\section*{Pumped neutral graphene on hBN: which way does the terahertz response move?}

A pump pulse deposits an energy $U$ per area in the carriers of a neutral graphene sheet on hBN. The carriers thermalise, and a terahertz pulse then probes their intraband conductivity. The question on this page is how the hot-carrier temperature $T$ and the Drude weight $D$ respond when one condition is changed and the others are kept.

\subsection*{Model and baseline}

The sheet is a model system with gapless linear bands $\pm\hbar v|\mathbf{k}|$, spin and valley degeneracy 4 in total, and an assumed velocity $v$ of 1000 km/s. During thermalisation no energy passes to the lattice or to the hBN. Afterwards one temperature and one chemical potential $\mu$ describe both bands. Energies are measured from the Dirac point, and $k$ below is the Boltzmann constant.

The baseline has an initial temperature $T_0$ of 300 K and an absorbed energy $U$ of 0.1 mJ/m$^2$. Four changes are made, one at a time:
\begin{enumerate}
\item $U$ is doubled.
\item The sheet starts at 100 K.
\item The velocity $v$ is multiplied by 1.2.
\item A gate adds electrons until the zero-temperature Fermi energy $E_F$ is 0.4 eV.
\end{enumerate}

\subsection*{What is conserved, and what is probed}

The density of states is $g(E)=2|E|/(\pi\hbar^2v^2)$. With electron and hole occupations $f_\pm(E)=[e^{(E\mp\mu)/kT}+1]^{-1}$, the net electron density and the energy per area are
\begin{equation}
n=\int_0^\infty g\,(f_+-f_-)\,dE,\qquad
u=\int_0^\infty E\,g\,(f_++f_-)\,dE .
\label{eq:cons}
\end{equation}
Here $u$ is counted from the state with a full valence band and an empty conduction band. Thermalisation keeps $n$ and raises $u$ by $U$.

For an energy-independent scattering time $\tau$ and the time factor $e^{-i\omega t}$, the Boltzmann equation gives the intraband conductivity
\begin{equation}
\sigma(\omega)=\frac{D}{\pi}\,\frac{i}{\omega+i/\tau},\qquad
D=\frac{2e^2kT}{\hbar^2}\ln\!\left[2\cosh\frac{\mu}{2kT}\right].
\label{eq:drude}
\end{equation}
We hold $\tau$ fixed, so $\sigma$ changes by the same fraction as $D$.

\textbf{Neutral sheet.} The condition $n=0$ requires $\mu=0$ at every temperature. The energy integral then contains $\int_0^\infty x^2/(e^x+1)\,dx=\tfrac32\zeta(3)$, and
\begin{equation}
u=A T^3,\qquad A=\frac{6\zeta(3)k^3}{\pi\hbar^2v^2},\qquad
T^3=T_0^3+\frac{U}{A},\qquad
D=\frac{2\ln 2\,e^2kT}{\hbar^2}.
\label{eq:neutral}
\end{equation}
When $U\gg AT_0^3$, this becomes $T\propto U^{1/3}$. The Drude weight is linear in $T$, so the pump raises it by the factor $D/D_0=T/T_0$, where $D_0$ is the value before the pump.

\textbf{Doped sheet, $kT\ll E_F$.} Dropping terms of order $e^{-\mu/kT}$ in Eq.~(\ref{eq:cons}) leaves
\begin{equation}
n=\frac{2}{\pi\hbar^2v^2}\left[\frac{\mu^2}{2}+\frac{\pi^2(kT)^2}{6}\right],\qquad
u=\frac{2}{\pi\hbar^2v^2}\left[\frac{\mu^3}{3}+\frac{\pi^2\mu(kT)^2}{3}\right].
\end{equation}
Since $n=E_F^2/(\pi\hbar^2v^2)$ is fixed, expansion to second order in $kT/E_F$ gives
\begin{equation}
\mu=E_F-\frac{\pi^2(kT)^2}{6E_F},\qquad
T^2=T_0^2+\frac{2U}{\gamma},\qquad
\gamma=\frac{2\pi k^2E_F}{3\hbar^2v^2}.
\label{eq:doped}
\end{equation}
In the same limit Eq.~(\ref{eq:drude}) reduces to $D=e^2\mu/\hbar^2$.

\subsection*{First by reasoning}

\textbf{1. Twice the energy.} $T$ and $D$ rise. The heat capacity $3AT^2$ grows with temperature, so each further portion of energy heats less. In Eq.~(\ref{eq:neutral}) the term $U/A$ doubles while $T_0^3$ stays, so $T^3$ less than doubles. The final temperature therefore grows by a factor below $2^{1/3}$, which is 1.26.

\textbf{2. Colder start.} The final temperature falls, because the sheet begins with less thermal energy. The fall is limited: even a start at absolute zero would remove no more than $T_0^3$ from $T^3$, so the final temperature keeps at least the fraction 0.955 of its baseline value. The relative signal moves the other way. $D_0$ shrinks in proportion to the starting temperature, while the final $D$ changes far less, so $D/D_0$ rises.

\textbf{3. Larger velocity.} $T$ rises. Steeper bands hold fewer states per energy, so the same $U$ is shared among fewer thermal carriers. Since $1/A\propto v^2$, the final temperature grows by a factor below $(1.2)^{2/3}$, which is 1.13. At a given temperature the neutral Drude weight does not contain $v$, so $D$ rises through $T$ alone.

\textbf{4. Gate doping.} Here the signal changes sign. In the neutral sheet heating creates electron-hole pairs, and they add Drude weight. In the doped sheet $D$ follows $\mu$. The density of states grows with energy, so $\mu$ must fall on heating to keep $n$ fixed, and $D$ falls with it.

The doped sheet also ends cooler. The ratio of its heat capacity to the neutral one is
\begin{equation}
\frac{\gamma T}{3AT^2}=\frac{\pi^2E_F}{27\,\zeta(3)\,kT},
\end{equation}
which is still 2.37 at the neutral sheet's final temperature and larger at lower temperatures. For the size of the signal, insert $T^2-T_0^2=2U/\gamma$ into the shift of $\mu$. To leading order,
\begin{equation}
\frac{D-D_0}{D_0}=-\frac{\pi^2k^2(T^2-T_0^2)}{6E_F^2}
=-\frac{\pi\hbar^2v^2U}{2E_F^3}.
\label{eq:sign}
\end{equation}
The starting temperature has dropped out, and the estimate is $-0.664$ percent.

\subsection*{Then by calculation}

At baseline the initial thermal energy $AT_0^3$ is 0.0147 mJ/m$^2$. Equation~(\ref{eq:neutral}) gives the first four rows below, and Eq.~(\ref{eq:doped}) with $D=e^2\mu/\hbar^2$ gives the last. The third column compares $D$ after the pump with $D_0$ of the same row.

\begin{center}
\begin{tabular}{lcc}
\hline
Condition & $T$ (K) & $(D-D_0)/D_0$ (percent)\\
\hline
Baseline, neutral & 595 & $98.5$\\
1. $U$ doubled & 734 & $145$\\
2. Colder start & 570 & $470$\\
3. Larger $v$ & 663 & $121$\\
4. Gate-doped & 421 & $-0.668$\\
\hline
\end{tabular}
\end{center}

Relative to the baseline, the final temperature is multiplied by 1.23 in change 1, by 0.957 in change 2 and by 1.11 in change 3. All three factors respect the bounds found by reasoning.

The final temperature $T$ is plotted against the absorbed energy $U$ for the neutral baseline ($T_0$ of 300 K, $v$ of 1000 km/s) and for three single changes: a start at 100 K, a velocity multiplied by 1.2, and doping to $E_F$ of 0.4 eV, the last from Eq.~(\ref{eq:doped}). The neutral curves flatten as $U$ grows, and the colder start draws closer to the baseline. At every nonzero $U$ shown, the larger velocity gives a hotter sheet than the baseline and doping a cooler one.

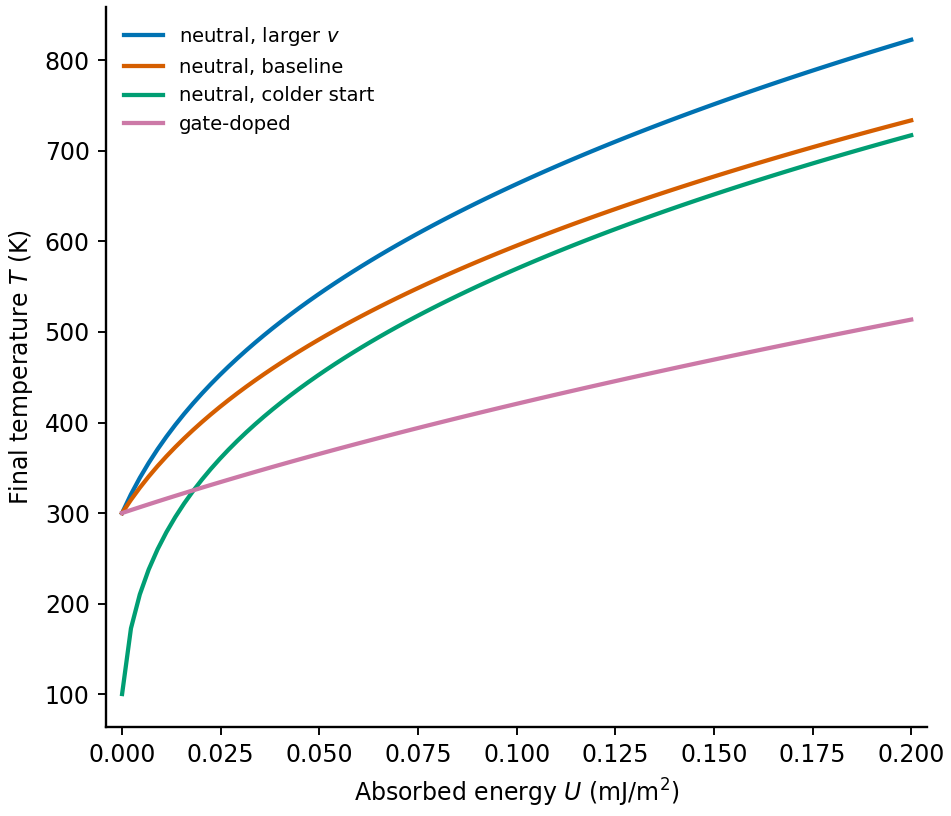

In change 4 the chemical potential moves from 397 meV before the pump to 395 meV after it. Solving both conditions of Eq.~(\ref{eq:cons}) numerically, without the low-temperature expansion, and using the full $D$ of Eq.~(\ref{eq:drude}) gives 424 K and $-0.697$ percent. The sign reversal thus does not come from the expansion.

\subsection*{Answer to carry away}

For the neutral model sheet, more absorbed energy or a larger velocity raises both the final temperature and the relative terahertz signal. A colder start lowers the final temperature but raises the relative signal. Doping to $E_F\gg kT$ makes the signal negative, with a size that falls as $E_F^{-3}$ at fixed $U$ and $v$.